# Decoupling approximation for Ge nanocrystals in SiO₂

The small-angle intensity of a film with many nanocrystals depends on what each particle is and on where the particles sit. When a particle's size and orientation are independent of all positions and of the other particles' sizes and orientations, the two parts separate:

$$I(\mathbf q)=n\,\langle|F|^2\rangle\,\bigl[1+\beta(\mathbf q)\,(S(\mathbf q)-1)\bigr],\qquad \beta(\mathbf q)=\frac{|\langle F\rangle|^2}{\langle|F|^2\rangle}\le 1 .$$

This page derives the formula twice, lists the premises of each route, evaluates $\beta$ for spheres and spheroids, and compares the result with the local monodisperse limit.

## Conventions

- $\mathbf q$ is the scattering vector, with $q=4\pi\sin\theta/\lambda$ for scattering angle $2\theta$. Phases are written $e^{-i\mathbf q\cdot\mathbf r}$.
- Scattering is single and elastic. The film interior is treated as a bulk medium, without reflection at its interfaces.
- $u_j(\mathbf y)$ is the scattering-length density of particle $j$ minus that of the oxide, with $\mathbf y$ measured from an origin fixed in the particle. Its amplitude is $F_j(\mathbf q)=\int u_j(\mathbf y)\,e^{-i\mathbf q\cdot\mathbf y}\,d^3y$.
- $\mathbf r_j$ is the position of that origin, $N$ the number of particles, $V$ the film volume and $n=N/V$.
- $\langle F\rangle$ and $\langle|F|^2\rangle$ are averages over the number distribution of sizes and orientations, at fixed $\mathbf q$. We take $\langle|F|^2\rangle>0$.
- $I$ is the differential cross-section per unit volume. The forward peak, whose width is set by the inverse sample size, is left out. Values "at $q=0$" are limits $q\to0$.
- The structure factor describes the origins alone:

$$S(\mathbf q)=\frac1N\Bigl\langle\Bigl|\sum_j e^{-i\mathbf q\cdot\mathbf r_j}\Bigr|^2\Bigr\rangle .$$

## Route 1: split the amplitude into mean and fluctuation

This route stays in reciprocal space. It first averages over the particles' properties with their positions held fixed.

**Step 1.** The total amplitude is the sum over particles,

$$A(\mathbf q)=\sum_j F_j\,e^{-i\mathbf q\cdot\mathbf r_j}.$$

Write $F_j=\langle F\rangle+f_j$. Then

$$A=\langle F\rangle\,P+B,\qquad P=\sum_j e^{-i\mathbf q\cdot\mathbf r_j},\qquad B=\sum_j f_j\,e^{-i\mathbf q\cdot\mathbf r_j}.$$

The first term is the amplitude of a film in which every particle is replaced by the average one. The second carries the deviations.

**Step 2.** Hold all positions fixed and average over sizes and orientations. Since these do not depend on the positions, $f_j$ has mean zero. Since different particles are independent of each other,

$$\langle f_jf_k^*\rangle=\sigma^2\,\delta_{jk},\qquad \sigma^2=\langle|F|^2\rangle-|\langle F\rangle|^2 .$$

**Step 3.** Expand $|A|^2$ and take this average term by term. The cross terms contain $B$ once, so they vanish. In $|B|^2$ the terms with $j=k$ survive, and their phase factors are 1. Hence

$$\langle|A|^2\rangle_{\text{fixed positions}}=|\langle F\rangle|^2\,|P|^2+N\sigma^2 .$$

**Step 4.** Average over positions. By definition $\langle|P|^2\rangle=N\,S(\mathbf q)$. Division by $V$ gives

$$I(\mathbf q)=n\,|\langle F\rangle|^2\,S(\mathbf q)+n\,\bigl[\langle|F|^2\rangle-|\langle F\rangle|^2\bigr].$$

The first term is interference between average particles. The second is an incoherent background that does not depend on the arrangement.

**Step 5.** Take out the factor $n\langle|F|^2\rangle$ and insert $\beta$:

$$I=n\langle|F|^2\rangle\,[\beta S+1-\beta]=n\langle|F|^2\rangle\,[1+\beta(S-1)].$$

The bound follows from $\sigma^2\ge0$, because $1-\beta=\sigma^2/\langle|F|^2\rangle$. Equality holds at those $\mathbf q$ where all particles have the same $F$, apart from a set of probability zero.

## Route 2: Fourier transform of the density correlation

This route starts in real space. It treats the film as a mixture of particle types and needs no splitting of amplitudes.

**Step 1.** Sort the particles into types $a$, each with one size and one orientation. Type $a$ has number fraction $x_a$ and number density $n_a=n x_a$. The contrast in the film is

$$\rho(\mathbf x)=\sum_j u_{a_j}(\mathbf x-\mathbf r_j).$$

For a statistically homogeneous film the intensity is the Fourier transform of the correlation function of $\rho$ (Wiener–Khinchin theorem):

$$I(\mathbf q)=\int C(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r,\qquad C(\mathbf r)=\langle\rho(\mathbf x+\mathbf r)\,\rho^*(\mathbf x)\rangle-|\langle\rho\rangle|^2 .$$

Subtracting $|\langle\rho\rangle|^2$ removes the forward peak.

**Step 2.** Let $n_an_b\,g_{ab}(\mathbf s-\mathbf s')$ be the density of pairs of distinct particles with type $a$ at $\mathbf s$ and type $b$ at $\mathbf s'$, and let $h_{ab}=g_{ab}-1$. The product $\rho\rho^*$ contains pairs of points in the same particle and pairs in two different particles. With $\langle\rho\rangle=\sum_a n_a\int u_a\,d^3y$ subtracted as above,

$$C(\mathbf r)=\sum_a n_a\!\int\! u_a(\mathbf y+\mathbf r)\,u_a^*(\mathbf y)\,d^3y+\sum_{a,b}n_an_b\!\iint\! u_a(\mathbf y)\,u_b^*(\mathbf y')\,h_{ab}(\mathbf r-\mathbf y+\mathbf y')\,d^3y\,d^3y' .$$

**Step 3.** Transform each term. In the first, the convolution theorem gives $|F_a|^2$. For a sphere of radius $R$ and uniform contrast $\Delta\rho$, the integral in this term is

$$\Delta\rho^2\,\frac{4\pi R^3}{3}\Bigl(1-\frac{3r}{4R}+\frac{r^3}{16R^3}\Bigr)\quad (r<2R),$$

and zero beyond; its transform is the squared sphere amplitude given further down.

In the second term, put $\mathbf t=\mathbf r-\mathbf y+\mathbf y'$. The phase factor becomes $e^{-i\mathbf q\cdot\mathbf t}\,e^{-i\mathbf q\cdot\mathbf y}\,e^{+i\mathbf q\cdot\mathbf y'}$, and the three integrals separate:

$$I(\mathbf q)=\sum_a n_a|F_a|^2+\sum_{a,b}n_an_b\,F_aF_b^*\,\hat h_{ab}(\mathbf q),\qquad \hat h_{ab}(\mathbf q)=\int h_{ab}(\mathbf t)\,e^{-i\mathbf q\cdot\mathbf t}\,d^3t .$$

Up to here nothing has been said about how type and position are related.

**Step 4.** Now use independence. Given two particles at a separation $\mathbf t$, the probability that they have types $a$ and $b$ is $x_ax_b$. The pair density is therefore $n^2x_ax_b\,g(\mathbf t)$, where $g$ is the pair correlation function of all origins. Comparison with $n_an_b\,g_{ab}$ gives $g_{ab}=g$ for every pair of types. With $h=g-1$ the double sum factorises:

$$I=n\sum_a x_a|F_a|^2+n^2\Bigl|\sum_a x_aF_a\Bigr|^2\hat h=n\langle|F|^2\rangle+n^2|\langle F\rangle|^2\,\hat h .$$

**Step 5.** For the origins alone, each with unit amplitude, the same formula gives $nS=n+n^2\hat h$, so $n\hat h=S-1$. Insertion yields

$$I=n\langle|F|^2\rangle+n|\langle F\rangle|^2(S-1)=n\langle|F|^2\rangle\,[1+\beta(S-1)].$$

Here the bound $\beta\le1$ is the Cauchy–Schwarz inequality $|\sum_a x_aF_a|^2\le\sum_a x_a|F_a|^2$, with $\sum_a x_a=1$. A continuous distribution replaces the sums by integrals.

## What each route assumes

Both routes assume single scattering, additive contrast of the particles, and one common distribution of sizes and orientations. They differ in the rest.

| | Route 1 | Route 2 |
|---|---|---|
| Independence | given the positions of all particles, the amplitudes have a common mean and are uncorrelated between particles | given the separation of two particles, their types are independent |
| Arrangement | any; Step 3 holds for each fixed set of positions | statistically homogeneous, with integrable $h_{ab}$ |
| Number of particles | finite $N$ is enough | a film without boundaries |
| If independence fails | $\langle f_jf_k^*\rangle$ no longer vanishes for $j\ne k$, or the mean of $f_j$ depends on position | the formula of Step 3 still holds, with separate $\hat h_{ab}$ |

Independence has two parts: a particle's properties must not depend on the positions, and they must not depend on its neighbours' properties. If large nanocrystals keep larger distances from their neighbours, $g_{ab}$ depends on $a$ and $b$, and Step 4 of Route 2 is lost. The same happens if elongated particles align with the line to a neighbour.

## The factor β for spheres

For a sphere with uniform contrast,

$$F(q,R)=\Delta\rho\,\frac{4\pi R^3}{3}\,\Phi(qR),\qquad \Phi(x)=\frac{3(\sin x-x\cos x)}{x^3},\qquad \Phi(0)=1 .$$

The contrast cancels in $\beta$, and at $q=0$

$$\beta(0)=\frac{\langle R^3\rangle^2}{\langle R^6\rangle}.$$

For a lognormal distribution write $R=R_0e^{sz}$, with median $R_0$, width $s$ and a standard normal variable $z$. Completing the square in the Gaussian integral gives $\langle R^k\rangle=R_0^k\,e^{k^2s^2/2}$. The exponents are $2\cdot\frac92s^2=9s^2$ in the numerator and $18s^2$ in the denominator, so

$$\beta(0)=e^{-9s^2}.$$

## The factor β for equal spheroids

Take identical spheroids with semi-axes $R_e,R_e,R_p$ and random orientation, and let $\mu$ be the cosine of the angle between $\mathbf q$ and the symmetry axis. Scaling the coordinates along the axes turns the spheroid into a unit sphere, and the amplitude becomes

$$F=F(0)\,\Phi(qa),\qquad a^2=R_e^2+(R_p^2-R_e^2)\,\mu^2 .$$

At $q=0$ all orientations have the same amplitude, so $\beta(0)=1$. For small $q$, $\Phi(qa)=1-q^2a^2/10+\dots$, and $1-\beta$ is the relative variance of the amplitude. Random orientation makes $\mu$ uniform between 0 and 1, which gives $\mu^2$ the variance $\frac15-\frac19=\frac4{45}$. Therefore

$$1-\beta=\frac{4}{45}\left[\frac{q^2(R_p^2-R_e^2)}{10}\right]^2+\dots$$

Orientation thus enters at order $q^4$, while a spread of volumes acts already at $q=0$.

## The opposite limit: local monodisperse

Now suppose that each particle is surrounded by particles of its own size. Divide the film into domains $d$, each with one radius $R_d$ and $N_d$ particles, and drop the interference between domains. Each domain contributes $N_d|F(q,R_d)|^2S(q,R_d)$. Summing and dividing by $V$ gives

$$I_{\text{LM}}(q)=n\,\bigl\langle|F(q,R)|^2\,S(q,R)\bigr\rangle_R .$$

Decoupling makes a neighbour's size independent of the particle's own; the local monodisperse limit makes the two equal. When all radii coincide, both formulas reduce to $n|F|^2S$.

## Worked example

We use a model film with assumed parameters: density $n$ = 10¹⁷ cm⁻³, median radius $R_0$ = 3 nm, width $s$ = 0.2, and a closest distance between centres $D$ = 12 nm. We also assume the pair correlation $g=0$ for $r<D$ and $g=1$ beyond. The results belong to this model.

**Structure factor.** The integral of $g-1$ runs over a sphere of radius $D$, so

$$S(q)=1-8\eta\,\Phi(qD),\qquad \eta=\frac{\pi nD^3}{6}.$$

Here $\eta$ = 0.0905 and $S(0)$ = 0.276. Two spheres with radii up to $D/2$ cannot overlap. The fraction of spheres above $D/2$ is 2.64 × 10⁻⁴; for these the model keeps the additive contrast as an assumption.

**Decoupled intensity at $q=0$.** The lognormal formula gives $\beta(0)$ = 0.698. The bracket $1+\beta(S-1)$ is then 0.495, larger than $S(0)$.

**Local monodisperse intensity.** Let the closest distance in a domain be $\kappa R$, with the same $\eta$ in every domain. Then $S(q,R)=1-8\eta\,\Phi(q\kappa R)$. The volume per particle in a domain is $\pi(\kappa R)^3/(6\eta)$, and its average must equal $1/n$. This fixes $\kappa=D/\langle R^3\rangle^{1/3}$. At $q=0$ the factor $S(0,R)=1-8\eta$ is the same for all radii, so $I_{\text{LM}}/(n\langle|F|^2\rangle)=S(0)$.

The decoupled intensity at $q=0$ is compared with the local monodisperse one as the width $s$ varies, with $n$ = 10¹⁷ cm⁻³ and $D$ = 12 nm held fixed. The two agree at $s=0$; as $s$ grows, the decoupled value rises while the local monodisperse value stays at 0.276. The vertical line marks the width of the model film, $s$ = 0.2.

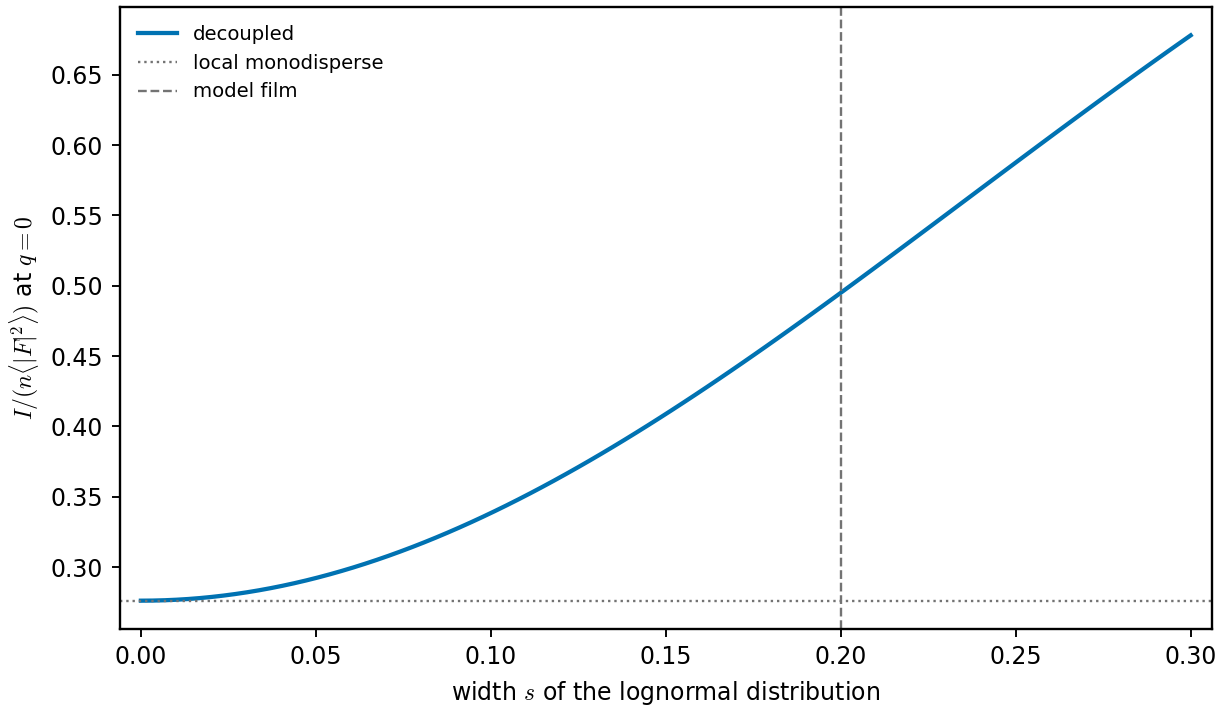

Averaging over the lognormal distribution at finite $q$ gives:

| $q$ (nm⁻¹) | $\beta$ | $S$ | decoupled $I/(n\langle\lvert F\rvert^2\rangle)$ | local monodisperse $I/(n\langle\lvert F\rvert^2\rangle)$ |
|---|---|---|---|---|
| 0 | 0.698 | 0.276 | 0.495 | 0.276 |
| 0.1 | 0.702 | 0.375 | 0.561 | 0.423 |
| 0.3 | 0.740 | 0.870 | 0.904 | 0.947 |
| 0.5 | 0.811 | 1.06 | 1.05 | 1.03 |

At 0.1 nm⁻¹ the decoupled intensity is the larger one; at 0.3 nm⁻¹ it is the smaller one. The choice of limit therefore changes the shape of the curve as well as its scale.

**Orientation alone.** For equal spheroids with assumed semi-axes $R_e$ = 3 nm and $R_p$ = 4.5 nm, the full orientation average at 0.3 nm⁻¹ gives $1-\beta$ = 9.60 × 10⁻⁴. For the polydisperse spheres at the same $q$ it is 0.260, which is larger.

## Reading a measured curve

Dividing the intensity by $n\langle|F|^2\rangle$ gives the apparent structure factor $S'=1+\beta(S-1)$. Where $\beta\ne0$, the structure factor of the positions follows from

$$S=1+\frac{S'-1}{\beta}.$$

Where $\langle F\rangle=0$, $\beta$ vanishes and the intensity carries no information about $S$.

In the model film, taking $S'(0)$ for $S(0)$ at known $D$ replaces $8\eta$ by $8\eta\,\beta(0)$. The inferred density is then $n\beta(0)$ = 6.98 × 10¹⁶ cm⁻³ instead of the 10¹⁷ cm⁻³ that was put in.